QUADRATIC ONSET OF ELECTRON-ENHANCED GROWTH ON PAIRED OPEN SITES

The statement. A surface is capped with hydrogen, and a dose D of electrons removes the caps independently, with cross section σ. A precursor molecule needs two adjacent dangling bonds. The fraction of pairs that are open is then

f = [1 − exp(−σD)]².

It rises as (σD)² at low dose, and for small ε it reaches 1 − ε at σD of about ln(2/ε). The comments below derive this statement phrase by phrase and carry it over to the growth per cycle.

1. At "a surface": the premises

A cycle consists of an electron exposure, a precursor exposure and a closing step, in that order.

(P1) The surface has area A and no edges, and it carries n fixed, equivalent sites per unit area. A site is capped (it holds one hydrogen atom), open (it is a dangling bond) or occupied (it is bound to a precursor molecule). Each site has the same number z ≥ 1 of adjacent sites, and two adjacent sites form a pair. Before the first cycle every site is capped.

(P2) Electrons of one energy and one angle of incidence arrive uniformly over the surface. Their number in one exposure has a Poisson distribution.

(P3) Each electron strikes a given site with probability σ/A, whatever the state of the surface and whatever the other electrons do. No electron strikes two sites. A strike removes the cap if one is present and has no effect otherwise. During the two exposures caps do not move, do not return, and leave by no other route.

(P4) A pair whose two sites are open binds a precursor molecule at a constant rate κ. The molecule occupies both sites, stays there and contributes one metal atom to the film. There is no other way to bind. The exposure lasts until no open pair is left, unless a finite time is stated.

(P5) The closing step removes the ligands, supplies the other element of the compound and restores a fully capped surface with the same arrangement of sites.

2. At "dose" and "cross section"

The dose is the mean number of incident electrons per unit area. If J is the magnitude of the incident electron current per unit area of the surface and e is the elementary charge, then

D = (1/e) ∫ J dt,   (1)

which is Jt/e for a steady current lasting a time t. By P3 a strike is an event that removes a cap when there is one, so the probability of breaking the bond is already contained in σ. The value of σ belongs to the energy and angle fixed in P2.

Strikes on different sites by one electron exclude each other, so their probabilities add. The sum over all nA sites is nσ. This is the mean number of caps that one electron removes from a fully capped surface, and P3 requires nσ ≤ 1.

Three abbreviations are used throughout:

x = σD,   q = exp(−x),   p = 1 − q.   (2)

3. At "exp(−σD)": where the exponential comes from

Suppose that N electrons arrive. A given cap survives if each of them misses it, and by P3 this has probability (1 − σ/A)^N. By P2 the number N occurs with probability exp(−DA)(DA)^N/N!. Summing over N from 0 to ∞ with the exponential series gives the survival probability

Σ exp(−DA) [DA(1 − σ/A)]^N/N! = exp(−DA) exp(DA − σD) = q.   (3)

The area has cancelled. After the electron exposure a site is therefore capped with probability q and open with probability p. The number x is the mean number of strikes per site. It exceeds p because repeated strikes on one site open it no further.

4. At "independently": why the probabilities multiply

P3 speaks of independent electrons, and the independence of the sites has to be deduced. Choose k distinct sites. One electron strikes one of them with probability kσ/A, because these events exclude each other. All k caps survive N electrons with probability (1 − kσ/A)^N. The sum (3), with kσ in place of σ, then gives

Prob(k given sites all capped) = exp(−kx) = q^k.   (4)

The Poisson distribution is needed here. For a fixed N ≥ 1, two caps would survive with probability (1 − 2σ/A)^N, which is smaller than the product (1 − σ/A)^(2N) of their separate probabilities.

Now ask that k given sites be open and l other given sites be capped. By the inclusion–exclusion principle, applied to (4) with j running from 0 to k, and then by the binomial theorem,

Prob = Σ (−1)^j C(k, j) q^(l+j) = q^l (1 − q)^k = p^k q^l,   (5)

where C(k, j) is the binomial coefficient. Every pattern of open and capped sites has the product of the single-site probabilities, which is the meaning of independence.

5. At "the fraction of pairs"

Let f₀, f₁ and f be the probabilities that a given pair has no open site, one open site and two open sites. A single open site can be either member of the pair, so (5) gives

f₀ = q²,   f₁ = 2pq,   f = p² = [1 − exp(−σD)]².   (6)

Their sum is (q + p)² = 1. The last of the three is the stated formula.

To turn a probability into a fraction, count the pairs. Each of the nA sites belongs to z pairs and each pair has two sites, so there are znA/2 pairs. Give each pair the value 1 if it is open and 0 if it is not. The mean of a sum is the sum of the means, whether or not the terms are independent, so the mean number of open pairs is f·znA/2. Thus f is the mean open-pair fraction for every z, including arrangements in which pairs share sites.

6. At "rises as (σD)²": why there is no linear term

In a further small dose, each remaining cap is lost with probability dx. A fully capped pair has two caps to lose and a half-open pair has one. Hence

df₀/dx = −2f₀,   df₁/dx = 2f₀ − f₁,   df/dx = f₁,   (7)

with f₀ = 1 and f₁ = f = 0 at x = 0. Since dq/dx = −q and dp/dx = q, substitution shows that (6) solves these equations.

Open pairs are made from half-open pairs, and at the start there are none. The initial slope of f is therefore zero. To first order f₁ = 2x, and integration gives f = x² to leading order. The factor 2, which counts the two orders in which the caps can leave, cancels the factor 1/2 from the integration.

The higher terms follow from writing f = 1 − 2exp(−x) + exp(−2x) and expanding both exponentials. The constant and linear terms cancel, and the coefficient of x^k for k ≥ 2 is (−1)^k (2^k − 2)/k!. So

f = x² − x³ + (7/12)x⁴ − …   (8)

A zero initial slope is not a threshold: by (6), f is positive at every positive dose.

7. At "low dose": how low

The inequality exp(−x) ≥ 1 − x gives p ≤ x. For a bound on the other side, write p = 2exp(−x/2) sinh(x/2) and use sinh(x/2) ≥ x/2 for x ≥ 0. Squaring both bounds gives

x²(1 − x) ≤ x² exp(−x) ≤ f ≤ x².   (9)

The quadratic law thus overestimates f, and f falls short of x² by a fraction no greater than x. Low dose means D ≪ 1/σ, and (9) supplies the error at any chosen dose.

The effect of doubling the dose follows from the factorisation 1 − q² = (1 − q)(1 + q):

f(2x)/f(x) = (1 + q)².   (10)

The ratio tends to 4 as x → 0 and to 1 as x → ∞. Likewise the slope on doubly logarithmic axes is

m = d ln f/d ln D = 2xq/p = 2x/[exp(x) − 1].   (11)

The quotient [exp(x) − 1]/x = 1 + x/2 + x²/6 + … has positive coefficients and increases with x. Hence m falls steadily from 2 towards 0, beginning as 2 − x. A local exponent below 2 at finite dose is consistent with the two-site premise.

8. Between onset and saturation

From (7), df/dx = 2q(1 − q), and a second differentiation gives d²f/dx² = 2q(2q − 1). This is positive for q > 1/2 and negative for q < 1/2. The curve is S-shaped, with one inflection at x = ln 2, where f = 1/4 and the slope is 1/2. Since that slope equals f₁, the half-open pairs are most numerous at the same dose. The single-site fraction p has second derivative −q and bends downwards at every dose, so the inflection distinguishes the two curves.

The number of open pairs per incident electron is (zn/2)f/D = (znσ/2)f/x. The logarithmic slope of f/x is m − 1, which changes sign once. The yield per electron therefore has one maximum, at m = 1, that is, at the positive root of exp(x) − 1 = 2x. This root is x = 1.26, where f = 0.512.

9. At "about ln(2/ε)": the origin of the 2 and the size of the error

Let 0 < ε < 1 and set f = 1 − ε. Since p is positive, p = √(1 − ε) and q = 1 − √(1 − ε). Multiplying and dividing by 1 + √(1 − ε) turns this into q = ε/[1 + √(1 − ε)]. The required value of σD is

x(ε) = ln{[1 + √(1 − ε)]/ε} = ln(2/ε) − δ,   (12)

δ = −ln{[1 + √(1 − ε)]/2} = ε/4 + 3ε²/32 + …   (13)

For the series, the binomial expansion gives [1 + √(1 − ε)]/2 = 1 − ε/4 − ε²/16 − …, and the logarithm is then expanded about 1. The argument of the logarithm in (13) is below 1, so δ is positive and ln(2/ε) is a sufficient dose. Direct substitution confirms this: at x = ln(2/ε) one has q = ε/2 and f = 1 − ε + ε²/4.

The 2 counts the ways in which a pair can remain blocked. The blocked fraction is 1 − f = 2q − q², in which either cap contributes q and the term q² corrects for counting fully capped pairs twice. A single site reaches p = 1 − ε at x = ln(1/ε). The pair needs an additional ln[1 + √(1 − ε)], which tends to ln 2 as ε → 0. Near saturation, the need for a second site adds a fixed dose (ln 2)/σ to the single-site dose.

10. At "a precursor molecule": from open pairs to growth

Let g be the mean number of molecules bound per site in one cycle, and let ρ be the number of metal atoms per unit volume of film. By P4 a cycle adds ng metal atoms per unit area. The growth per cycle, defined as the mean thickness added, is

h = ng/ρ.   (14)

By P5 every cycle starts from the same state, so h is the same in every cycle.

First take z = 1, so that each site has one partner and the pairs are separate. An open pair is still unreacted after a precursor exposure of length t with probability exp(−κt). There is half a pair per site, so g = (f/2)[1 − exp(−κt)]. The reaction limits itself, because g approaches f/2 however long the precursor is supplied. For a completed exposure,

h = h∞ [1 − exp(−σD)]²,   h∞ = n/(2ρ).   (15)

For separate pairs, then, the results of comments 6 to 9 hold for h/h∞ as they stand. A finite precursor exposure multiplies h by a factor that does not depend on D and leaves the shape of the dose curve unchanged.

The prefactor cancels from the ratio R = h(2D)/h(D). By (10), √R = 1 + q, and so

σ = −ln(√R − 1)/D.   (16)

For separate pairs, the growth at the doses D and 2D thus determines σ without knowledge of n or ρ.

11. At "adjacent": pairs that share a site

For z > 1, a molecule that binds on one pair spoils the other open pairs that contain either of its sites. The number of open pairs per site, zf/2, then cannot equal g at all doses. It tends to z/2, whereas g cannot exceed 1/2, since each molecule uses two sites. The quadratic onset has to be proved afresh, and two bounds suffice.

Each bound molecule uses a different pair that was open at the end of the electron exposure. This gives g ≤ (z/2)p².

For a lower bound, call an open pair isolated if every other site adjacent to either member is capped. An isolated pair has no competitor, so it receives a molecule during a completed exposure. It has at most 2(z − 1) such neighbours. By (5), a given pair is open and isolated with probability at least p²q^(2z−2). Therefore

(z/2) p² q^(2z−2) ≤ g ≤ (z/2) p².   (17)

Inserting the bounds (9) on p² gives

exp[−(2z − 1)x] ≤ g/(zx²/2) ≤ 1.   (18)

Both ends tend to 1 as x → 0. For every arrangement allowed by P1, the growth per cycle thus begins as

h ≈ (zn/2ρ)(σD)².

The arrangement of sites enters the coefficient through z and leaves the exponent equal to 2. At low dose a factor z cannot be told apart from a change of σ², because the leading term contains their product.

12. At "reaches 1 − ε": saturation when pairs compete

The bounds (17) do not fix g at high dose. For sites in infinitely long rows, with z = 2, it can be found in closed form. Represent P4 by giving each pair an independent waiting time, exponentially distributed with rate κ. When that time is up, a molecule binds if both sites are open. A pair that fails at this moment cannot succeed later, because no site opens during the precursor exposure.

Let S(l, t) be the probability that l given consecutive sites are all open at time t of this exposure. Three conditions must be met. The sites were open at the start, which has probability p^l. None of the l − 1 inner waiting times has elapsed, which has probability exp[−(l − 1)κt]. Finally, neither end site has been taken by a molecule binding across the end of the string. Given the first two conditions, the third is decided by sites and waiting times outside the string, so its probability y(t) does not depend on l. Hence

S(l, t) = p^l exp[−(l − 1)κt] y(t),   y(0) = 1.   (19)

An open site is lost through its left pair or its right pair, each at rate κ when that pair is open. So dS(1, t)/dt = −2κS(2, t). Inserting (19) gives dy/dt = −2κp exp(−κt) y, and integration gives

y = exp{−2p[1 − exp(−κt)]}.

As t → ∞, the fraction of sites still open tends to p exp(−2p). The occupied fraction is p minus this, and each molecule occupies two sites. Therefore

g = (p/2)[1 − exp(−2p)].   (20)

At low dose g ≈ p² ≈ x², in agreement with (18) for z = 2. At infinite dose p = 1 and g reaches g∞ = [1 − exp(−2)]/2 = 0.432. This is below 1/2 because a fraction exp(−2) of the sites is left open between occupied neighbours.

The derivative of (20) at p = 1 is [1 + exp(−2)]/2. Expanding about that point with p = 1 − q gives

1 − g/g∞ = q coth 1 + O(q²).

The growth on rows therefore reaches 1 − ε of its limit at σD = ln[(coth 1)/ε] + O(ε), with coth 1 = 1.31. The dose ln(2/ε) describes the open-pair fraction for every z, and the growth for separate pairs. For the growth on rows the logarithmic dependence on ε remains, with a different constant inside the logarithm.

13. At "no electron strikes two sites": what this premise contributes

Change P3 so that one electron strikes both sites of a given pair with probability cσ/A, where 0 ≤ c ≤ 1. Keep the total probability for each site at σ/A. By the addition rule, the electron strikes at least one of the two with probability (2 − c)σ/A. The sum (3) now gives f₀ = exp[−(2 − c)x], while each cap separately still survives with probability q. Inclusion–exclusion gives f = 1 − 2q + f₀, or

f = 1 − 2exp(−x) + exp[−(2 − c)x] = cx + (1 − 2c + c²/2)x² + …   (21)

For c = 0 this is (6). For c = 1 it is the single-site curve p, since the two caps leave together. For any c > 0 the leading term is linear in the dose. The exponent 2 thus expresses the need for two separate electrons, and the need for two sites does not produce it without P3.

14. At "restores a fully capped surface": what the closing step contributes

Take separate pairs with the original P3, and change P5. Let the closing step restore the caps on pairs that have reacted, but let unreacted open sites stay open into the next cycle.

Let u(j) be the mean fraction of pairs that are half open at the start of cycle j, with u(1) = 0. The remaining pairs are fully capped, since every open pair has reacted. A capped pair becomes half open with probability 2pq, and a half-open pair stays so with probability q. Hence

u(j + 1) = 2pq[1 − u(j)] + q u(j).   (22)

For x > 0 the fixed point is u = 2q/(1 + 2q). Each cycle multiplies the distance from it by q(1 − 2p), whose magnitude is below 1, so the sequence converges.

A capped pair reacts in a given cycle with probability p², and a half-open pair with probability p. In the steady state the fraction of pairs that react per cycle is

r = p²(1 − u) + pu = p(2 − p)/(3 − 2p),   (23)

and the growth per cycle is h∞r. At low dose r ≈ 2x/3, which is linear. The coefficient agrees with (7): a pair waits a mean dose 1/(2σ) for its first cap to leave and 1/σ for its second, making 3/(2σ) per molecule when the doses of successive cycles accumulate.

The first cycle still has the reacting fraction p². The linear term in the steady growth comes from the half-open pairs carried over between cycles, which the original P5 erases.

15. Numerical illustration: trimethylgallium on hydrogen-terminated GaN

Let a model surface stand for hydrogen-terminated GaN, and let the precursor be trimethylgallium, Ga(CH₃)₃, which brings one gallium atom. Assume that it binds on two adjacent dangling bonds, that the sites form separate pairs (z = 1) and that P1 to P5 hold, with the closing step supplying nitrogen and hydrogen.

The assumed parameters are a cross section σ = 2 × 10⁻¹⁷ cm², a site density n = 10¹⁵ cm⁻² and a gallium density in the film ρ = 4 × 10²² cm⁻³. The results below belong to this model and are not properties of GaN. The product nσ = 0.0200 is below 1, as P3 requires, and (15) gives a saturated growth per cycle h∞ = 125 pm.

Take a steady current per unit area of the surface, J = 0.5 mA/cm². By (1) the electron flux is J/e = 3.12 × 10¹⁵ cm⁻² s⁻¹. An electron exposure of length t then gives x = t/τ, with τ = e/(σJ) = 16.0 s. Equations (6), (11) and (15) give the following values.

t (s) | σD | f | m | h (pm)
1 | 0.0624 | 0.00366 | 1.94 | 0.458
2 | 0.125 | 0.0138 | 1.88 | 1.72
10 | 0.624 | 0.216 | 1.44 | 26.9
30 | 1.87 | 0.716 | 0.680 | 89.5
100 | 6.24 | 0.996 | 0.0244 | 124.5

In the first row the quadratic law gives (σD)² = 0.00390. The value of f is 0.940 times this, between the limits 1 − x = 0.938 and 1 set by (9). Doubling the exposure from the first row to the second multiplies the growth by R = 3.76, and (16) returns the assumed σ from that ratio. If unreacted open sites were carried over between cycles, (23) would give a steady growth of 5.10 pm per cycle at the shortest exposure, 11.1 times the tabulated value.

The electron exposure t is varied in the figure, which shows the growth per cycle on doubly logarithmic axes for the assumed σ, n and ρ at J = 0.5 mA/cm². Under P1 to P5 the growth follows the quadratic law for t well below τ = 16.0 s and levels off at h∞ = 125 pm. If both caps leave together, with c = 1 in (21), or if open sites are carried over, as in the steady state (23), the growth reaches the same limit but begins with slope 1 instead of 2.

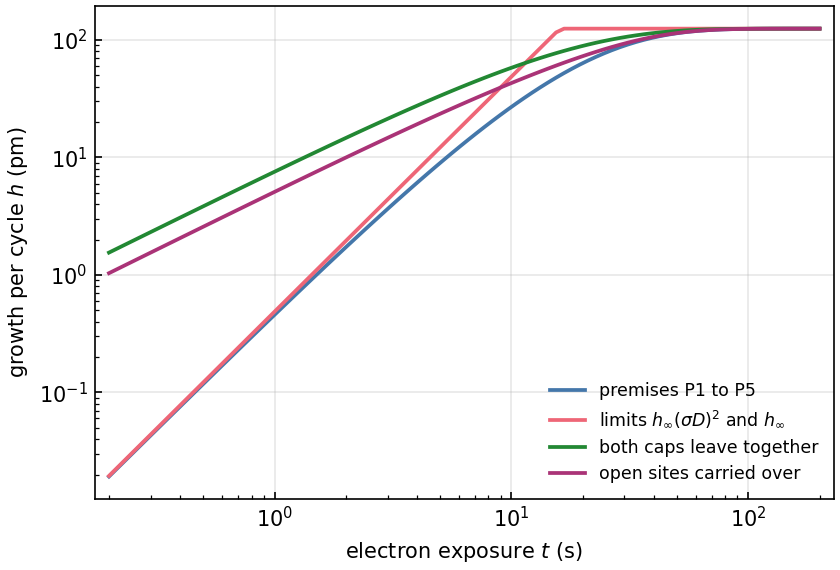

The inflection of the dose curve comes at τ ln 2 = 11.1 s, and the most gallium is deposited per electron at an exposure of 20.1 s.

For saturation to within ε = 0.01, equation (12) gives σD = 5.296, against the estimate ln(2/ε) = 5.298. The difference δ = 0.00251 is close to ε/4. A precursor that needed one site would reach the same fraction of its limit after τ ln(1/ε) = 73.8 s. The two-site precursor needs a dose of 2.65 × 10¹⁷ electrons per cm², delivered in 84.8 s, and the model film then grows by 123.8 pm per cycle.